# Feed ratio and composition in TiSi₂ deposition

**Question.** A line feeds TiCl₄ and SiH₄ to deposit TiSi₂. How does each of these changes, made separately, affect the silane demand or the solid?

- **A.** More chlorine leaves as HCl; the solid must stay TiSi₂.
- **B.** The same shift occurs, but both feed flows stay fixed.
- **C.** The TiCl₄ flow is multiplied by 1.1; the SiH₄ flow stays fixed.
- **D.** H₂ is added to the feed; both precursor flows stay fixed.

## The balance

Let a halide MXₙ and SiH₄ be used completely. All metal enters a solid of overall composition MSiₓ. Per metal atom, $h$ halogen atoms leave as HX and the rest as SiX₄; the remaining hydrogen leaves as H₂. With $s$ the molar feed ratio SiH₄/MXₙ,

$$\mathrm{MX}_n+s\,\mathrm{SiH_4}\rightarrow \mathrm{MSi}_x+h\,\mathrm{HX}+\frac{n-h}{4}\,\mathrm{SiX_4}+\left(2s-\frac h2\right)\mathrm{H_2}$$

The halogen balance fixes the SiX₄ term. The silicon balance then gives

$$s=x+\frac{n-h}{4},\qquad 0\le h\le n,\quad h\le 4s$$

For TiCl₄, $n=4$, so $s=x+1-h/4$. The starting point is $x=2$ with an assumed $h=$ 2, which requires $s=$ 2.50. In A and B, $h$ rises to 3; in C and D it is held at its starting value.

## Prediction by reasoning

**A: less silane.** Each SiCl₄ carries away one silicon atom with four chlorine atoms. A chlorine atom that leaves as HCl instead saves a quarter of a silicon atom.

**B: more silicon in the solid.** The same quarter atom is saved, but the silane feed is not reduced. The saved silicon therefore stays in the deposit.

**C: less silicon per titanium, by a larger percentage than the feed ratio falls.** At fixed $h$, each titanium atom still costs the same amount of silicon as SiCl₄. The whole drop in $s$ is therefore taken from $x$, which is smaller than $s$.

**D: no change.** Added H₂ enters the hydrogen balance and leaves again as H₂. The silicon and chlorine balances do not contain it. Under these premises, hydrogen can alter the composition only by changing $h$.

## Calculation

At fixed $x$, $\Delta s=-\Delta h/4$. At fixed $s$, $\Delta x=+\Delta h/4$. At fixed $h$, $\Delta x=\Delta s$, and hence

$$\frac{\Delta x}{x}=\frac{s}{x}\,\frac{\Delta s}{s}$$

where $x$ and $s$ in the denominators and in the factor $s/x$ are the starting values.

| Change | Feed ratio $s$ | Solid Si/Ti, $x$ |
|---|---:|---:|
| Start | 2.50 | 2 |
| A | 2.25 | 2 |
| B | 2.50 | 2.25 |
| C | 2.27 | 1.77 |
| D | 2.50 | 2 |

In C the feed ratio falls by 9.09 %, while Si/Ti in the solid falls by 11.4 %. The factor between these percentages is $s/x=$ 1.25. Assuming that the solid follows the feed ratio in proportion would therefore underestimate the loss of silicon.

The feed ratio $s$ is varied for TiCl₄ with $h$ held at 2 and at 3, and a third line shows the solid following the feed in proportion from the starting point. When $s$ is lowered from its starting value at the smaller $h$, Si/Ti falls below the proportional line. The line for the larger $h$ lies higher throughout, so it gives more silicon at the same feed ratio and reaches TiSi₂ at a lower one.

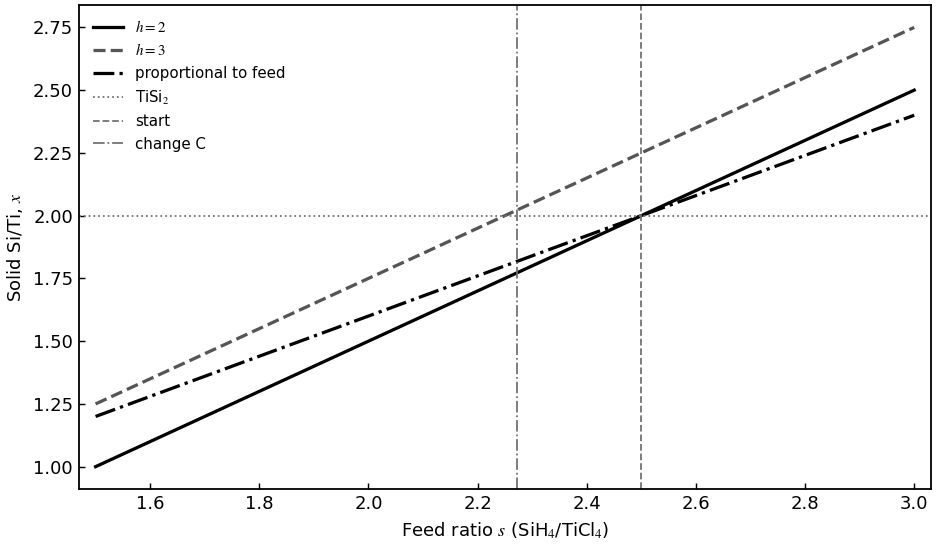

To restore TiSi₂ in C, $s$ must return to 2.50: the SiH₄ flow must also be multiplied by 1.1. In B, the remedy is to lower the SiH₄ flow until $s=$ 2.25, the ratio found in A.